# Which energy should carry the smearing?

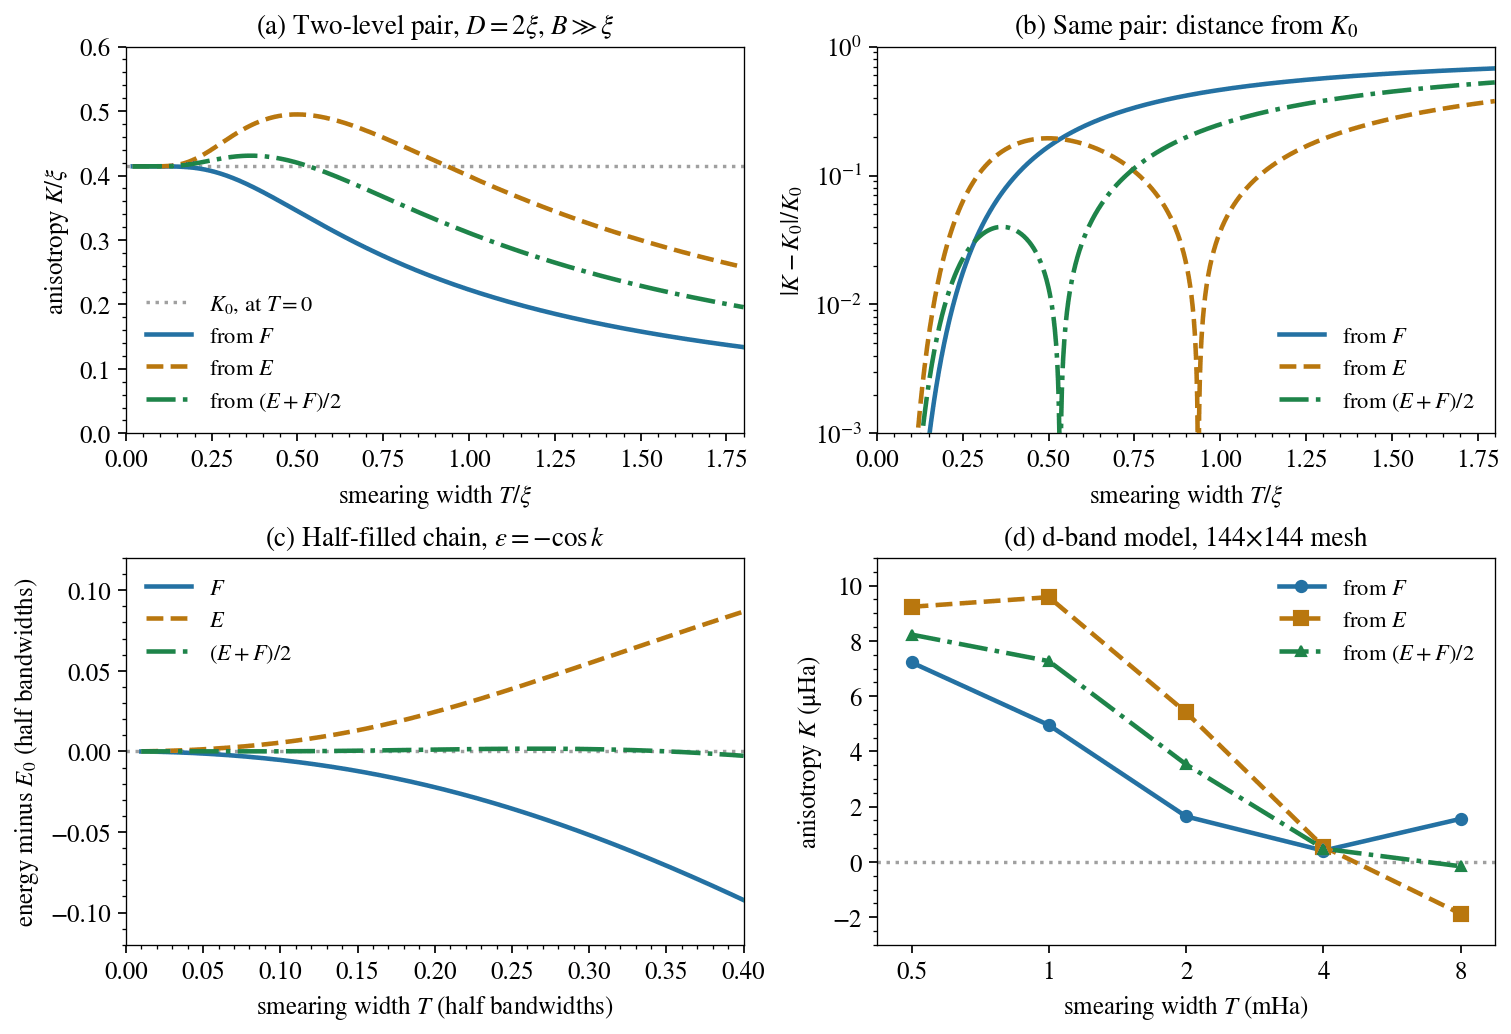

Fermi-Dirac smearing of width $T$ offers three energies: the band energy $E$, the free energy $F = E - T\mathcal{S}$ with $\mathcal{S}$ the occupation entropy, and their mean. The anisotropy $K$ is the chosen energy for magnetization along x minus that along z.

## Where each one wins

1. **Panel (c): blue and orange are near mirror images.** In this metallic chain the density of states is smooth at the Fermi level, so the entropy starts linear in $T$. That lowers $F$ and raises $E$ by the same $T^2$ term. The mean cancels it and is the best choice here.

2. **Panel (a): the mirror is gone.** One electron occupies a pair of levels whose gap, with spin-orbit strength $\xi$, is $2\xi$ for x and $2\sqrt2\,\xi$ for z. At small $T$ the smaller gap dominates the error of $K$: about $+2\xi e^{-\xi/T}$ from $E$, but only $-2Te^{-\xi/T}$ from $F$. With a gap and a narrow width, $F$ wins.

3. **Panel (b): blue loses its lead where it first meets green.** The mean's error matches that of $F$ in size once the error of $E$ is three times as large and opposite in sign. The two expressions above put this at $T = \xi/3$. The drawn crossing lies somewhat lower, because the larger gap also contributes.

4. **The green dip stands directly below the blue-orange crossing.** There the errors of $E$ and $F$ are equal and opposite, so their mean is exact at that one width. Panel (a) shows green simply passing through $K_0$, the zero-width value.

5. **Farther right, orange is lowest.** Smearing first excites the x pair, across its smaller gap, and $K$ from $E$ rises. Later the z pair catches up, since each excitation there costs more. At the orange dip both have gained the same energy. $E$ wins at these widths through compensation between directions, while the smearing itself is far from negligible.

## When no winner can be named

6. **Panel (d): the three curves nearly meet at one width.** This is a square-lattice d-band model with round parameters, not a particular material. Follow the curves left from the meeting point: all three climb to many times that value. Agreement at a single width is therefore no sign of convergence.

7. **The orange-blue distance is the better test.** If the $T^2$ law of panel (c) held, halving $T$ would shrink this distance fourfold. From 1 to 0.5 mHa it goes from about $9.6 - 5.0 = 4.6$ to $9.2 - 7.2 = 2.0$ μHa, a factor of only 2.3. The small mesh error left at the narrowest width does not change this verdict. The mean has not yet earned the trust it deserves in the chain, and the zero-width $K$ remains open.

8. **At the right edge, the choice decides the direction.** Compare the signs of blue and orange: $F$ prefers z over x, $E$ the reverse.